Dear Marta,

A germane cylinder in a warm storage area holds a steady temperature if its wall can carry away the heat of decomposition at some temperature above ambient. Take one well-mixed vessel, contents that do not run down, and a decomposition rate that grows exponentially with temperature. A steady state then exists if and only if

ψ = V Q r(T_a) E / (UA R T_a²) ≤ 1/e,

and at equality the cylinder sits R T_a²/E above ambient. Below I prove this with a model that has a single temperature, put numbers into it, and compare it with the full Arrhenius law. The Arrhenius law turns the bound into a sufficient condition and moves the true limit by an amount that can be written down.

1. THE BALANCE

V is the gas volume, T_a the ambient temperature, U the heat transfer coefficient and A the outer area; UA is their product. R is the gas constant and E the molar activation energy. The overall reaction is taken to be

GeH₄ → Ge + 2 H₂,

with r the moles of GeH₄ decomposed per volume and time. Q is the heat released per mole decomposed at constant volume, positive for release. C is the heat capacity of cylinder and contents together. U, C, Q and E are constants of the model. The energy balance reads

C dT/dt = V Q r(T) − UA (T − T_a).   (1)

The rate is first order, r = k(T) c, with c the concentration of GeH₄ and k an Arrhenius constant. For the moment c keeps its initial value c₀; section 5 lifts this premise. Then

r(T) = r(T_a) exp[E/(R T_a) − E/(R T)].

Measure the temperature rise in units of R T_a²/E and name the small parameter:

θ = E (T − T_a)/(R T_a²),   ε = R T_a/E.

Since T = T_a (1 + εθ), the exponent equals θ/(1 + εθ). With the time s = UA t/C, equation (1) becomes

dθ/ds = ψ exp[θ/(1 + εθ)] − θ.   (2)

High activation energy means ε → 0 at fixed θ and ψ. What remains is the smallest model, with one variable and one parameter:

dθ/ds = ψ e^θ − θ.   (3)

2. CLOSED SOLUTION

A steady state of (3) satisfies

ψ = θ e^(−θ).   (4)

The right side has the derivative (1 − θ) e^(−θ). It therefore rises from 0 at θ = 0 to 1/e at θ = 1 and falls back towards 0 beyond. This gives three cases:

• ψ < 1/e: two steady states, θ₁ < 1 < θ₂.
• ψ = 1/e: one steady state, θ = 1.
• ψ > 1/e: none.

That is the stated limit, and θ = 1 is the stated rise R T_a²/E. Multiplying (4) by −1 puts it in the form w e^w = −ψ with w = −θ, so the solutions are the two real branches of the Lambert function:

θ₁ = −W₀(−ψ),   θ₂ = −W₋₁(−ψ).

Their stability follows from the slope of the right side of (3), which at a steady state is ψ e^θ − 1 = θ − 1. It is negative at θ₁ and positive at θ₂. The cooler state is stable, and a small disturbance of it decays with the time constant

C/[UA (1 − θ₁)].

The warmer state is a threshold: a start below θ₂ returns to θ₁, a start above it runs away from θ₂ upwards.

For ψ > 1/e the right side of (3) has its minimum at θ = −ln ψ, where it equals 1 + ln ψ. This is positive, so the temperature climbs past every value.

3. NUMBERS FOR A MODEL CYLINDER

The storage area is at T_a = 313 K. The cylinder has V = 0.04 m³, A = 0.8 m² and c₀ = 1000 mol/m³. The remaining inputs are assumed parameters, so the results belong to this model and are not data for germane:

• Q = 100 kJ/mol (assumed)
• E = 150 kJ/mol (assumed)
• k(T_a) = 10⁻⁶ 1/s (assumed)
• U = 6 W/(m² K) (assumed)
• C = 25 kJ/K (assumed)

From these, UA = 4.80 W/K, and the heat released at ambient temperature is V Q r(T_a) = 4 W. The unit of temperature rise is

R T_a²/E = 5.43 K,

and the stability parameter is

ψ = 0.153, against 1/e = 0.368.

The limit is met. Since ψ is inversely proportional to UA, the heat transfer could fall by a factor 1/(eψ) = 2.40 before the steady state vanished.

The stable state has θ₁ = 0.185, which is 1.00 K above ambient. The threshold has θ₂ = 2.96, or 16.1 K above ambient. Small disturbances of the stable state decay with a time constant of 6390 s.

The same two solutions at fixed fractions of the limit, with rises in K for this T_a and E:

eψ | θ₁ | θ₂ | T₁ − T_a | T₂ − T_a
1/4 | 0.102 | 3.69 | 0.553 | 20.1
1/2 | 0.232 | 2.68 | 1.26 | 14.5
3/4 | 0.420 | 1.96 | 2.28 | 10.7
1 | 1 | 1 | 5.43 | 5.43

Down the table the stable state and the threshold approach each other and merge. The safety margin therefore shrinks from both sides: the cylinder gets warmer, and the disturbance it can survive gets smaller.

Where do the two steady states lie for a given ψ, and when do they vanish? The plot shows the steady-state curve (4) of the small model, with horizontal lines at the model cylinder's ψ = 0.153 and at the limit 1/e. The cylinder's line cuts the curve at the stable state on the left and at the threshold on the right; as ψ is raised, the two crossings close in on θ = 1, merge there at 1/e, and are gone above it.

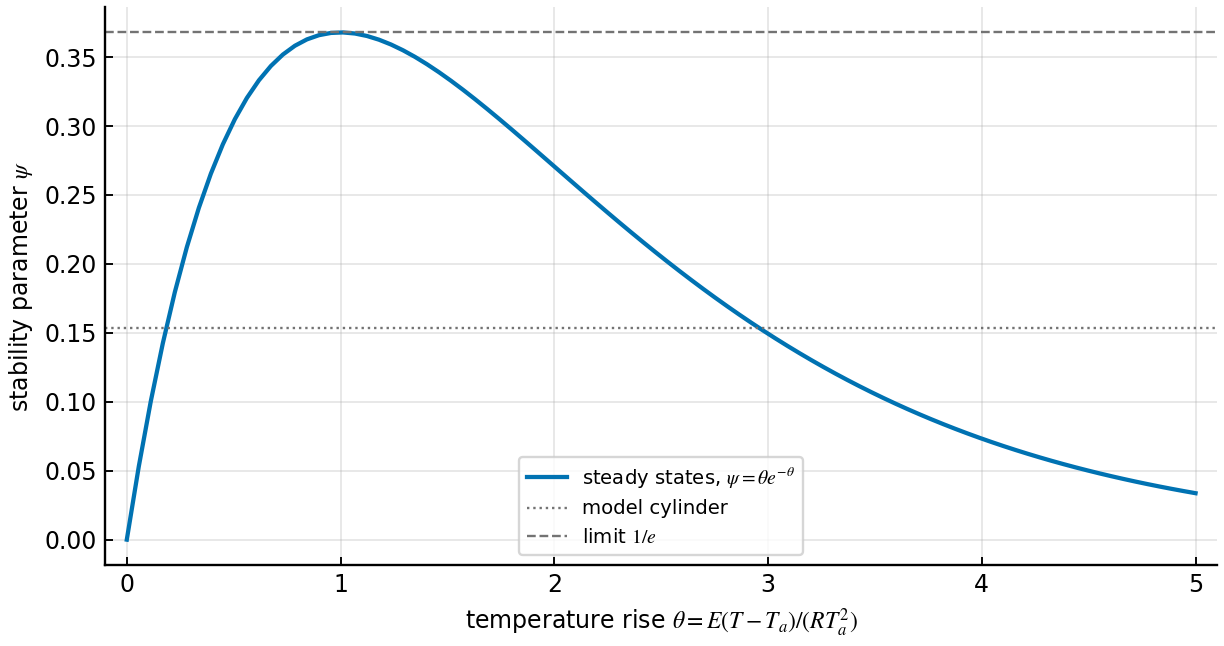

4. COMPARISON WITH THE FULL ARRHENIUS LAW

Now keep ε finite. At the limit the heat release curve touches the heat loss line, so that both their values and their slopes agree at a temperature T_c:

V Q r(T_c) = UA (T_c − T_a),
V Q r(T_c) E/(R T_c²) = UA.

Dividing the first by the second gives

T_c − T_a = R T_c²/E.   (5)

This has the form of the small model's result, with T_c in place of T_a. Write σ = T_c/T_a. Equation (5) becomes σ − 1 = εσ², which has real solutions for ε ≤ 1/4. For ε < 1/4 the cooler one is

σ = [1 − √(1 − 4ε)]/(2ε),   1 < σ < 2.

At this point θ = (σ − 1)/ε = σ² and 1 + εθ = σ, so the exponent θ/(1 + εθ) is simply σ. The steady form of (2) then gives the critical parameter:

ψ_c = σ² e^(−σ).   (6)

As ε → 0, σ → 1 and (6) returns 1/e. The function σ² e^(−σ) increases for 0 < σ < 2, so ψ_c > 1/e at every ε between 0 and 1/4. To first order in ε,

ψ_c = (1/e)(1 + ε).

For our cylinder:

• ε = 0.0173
• eψ_c = 1.0178, where the small model has 1
• limiting rise R T_c²/E = 5.63 K, where the small model has 5.43 K
• stable rise at the actual ψ: 1.002 K, where the small model has 1.002 K

So with an Arrhenius rate and ε < 1/4, ψ ≤ 1/e guarantees a steady state at or below T_c. It is not strictly necessary, because values of ψ between 1/e and ψ_c still allow one. The "only if" belongs to the limit ε → 0.

There is a second difference. The Arrhenius factor is bounded as T grows, while the heat loss keeps growing. Equation (2) therefore has a steady state at every ψ, and for ψ > ψ_c it lies on a hot branch. This branch begins at the second solution of σ − 1 = εσ², which here means T = 1.77 × 10⁴ K. A closed cylinder that starts at ambient temperature cannot get there. It can release at most the heat V Q c₀, so its rise is at most

V Q c₀/C = 160 K.

The hot branch is a product of holding c constant, and the storage limit concerns the cool branch.

5. WHAT DEPLETION DOES

Let the germane run down, dc/dt = −k c, and write X = 1 − c/c₀ for the decomposed fraction. The heat release in (2) gains the factor 1 − X ≤ 1. Since also exp[θ/(1 + εθ)] ≤ e^θ for θ ≥ 0,

dθ/ds ≤ ψ e^θ − θ.

By the comparison theorem for first-order differential equations, a cylinder that starts at ambient temperature stays at or below the solution of (3) with the same start. For ψ ≤ 1/e that solution never exceeds θ₁. Depletion thus cannot spoil a limit that is met. The premise behind this is the first-order rate: deposited germanium must not speed up the reaction.

Thermal stability does not mean that the gas keeps. The temperature stays between T_a and T₁, so k stays between k(T_a) and k(T_a) e^(θ₁). After a time t the decomposed fraction obeys

1 − exp[−k(T_a) t] ≤ X ≤ 1 − exp[−k(T_a) e^(θ₁) t].

For one day, t = 86400 s, the model cylinder loses between 8.28 and 9.87 percent of its germane. Each mole lost leaves two moles of hydrogen, so the amount of gas grows by the factor 1 + X. A cylinder can satisfy ψ ≤ 1/e and still build up hydrogen. Composition and pressure need limits of their own.

6. THREE USES AT THE CYLINDER

First, a temperature reading gives the margin. Equation (4) determines ψ from the steady rise, without k, Q or U. Suppose a second cylinder, with the same assumed E and the same ambient temperature, settles at 2 K above ambient. Then

θ = 0.368,   ψ = θ e^(−θ) = 0.255,

and its heat transfer may fall by a factor 1/(eψ) = 1.44 before the limit is reached. Differentiating ln ψ = ln θ − θ gives

d ln θ/d ln ψ = 1/(1 − θ).

At this reading, a small relative increase of ψ produces 1.58 times that relative increase in the temperature rise. The factor grows without bound as θ → 1. Extrapolating the rise in proportion to ψ towards larger ψ therefore underestimates it.

Second, the storage area has a highest permitted temperature. For the first cylinder, with c₀ and UA fixed, an ambient temperature T gives

ψ(T) = ψ(T_a) (T_a/T)² exp[E/(R T_a) − E/(R T)].

Its logarithmic derivative is [E/(R T) − 2]/T, so ψ(T) increases as long as R T/E < 1/2. Setting ψ(T) = 1/e gives a highest ambient temperature of 318.00 K. The Arrhenius limit follows from solving V Q r(T_c) = UA R T_c²/E for T_c and inserting it in (5). It gives 318.10 K. The simple criterion is the stricter of the two, as ψ_c > 1/e requires.

Third, a cylinder brought at ambient temperature to a place with too little heat transfer leaves a calculable minimum time to act. Let the first cylinder be placed at ambient temperature where its heat transfer is smaller by a factor of 3. Then ψ = 0.460, which exceeds both 1/e and ψ_c, and the cool steady state is gone. The inequality of section 5 still holds, now with this ψ and the reduced UA. The time to reach a rise of R T_a²/E is therefore at least

t₁ = (C/UA) ∫₀¹ dθ/(ψ e^θ − θ) = 5.65 × 10⁴ s,

or 0.654 day. Depletion and the Arrhenius correction can lengthen this time but cannot shorten it.

7. THE TWO STATEMENTS SIDE BY SIDE

Small model, ε → 0 and constant contents:
a steady state exists if and only if ψ ≤ 1/e; the limiting rise is R T_a²/E.

Arrhenius law, 0 < ε < 1/4 and constant contents:
a cool steady state exists if and only if ψ ≤ σ² e^(−σ); the limiting rise is R T_c²/E.

The second statement passes into the first as ε → 0. For the storage area I would use the first: under the premises above it errs towards the lower permitted temperature.

Yours,
Henrik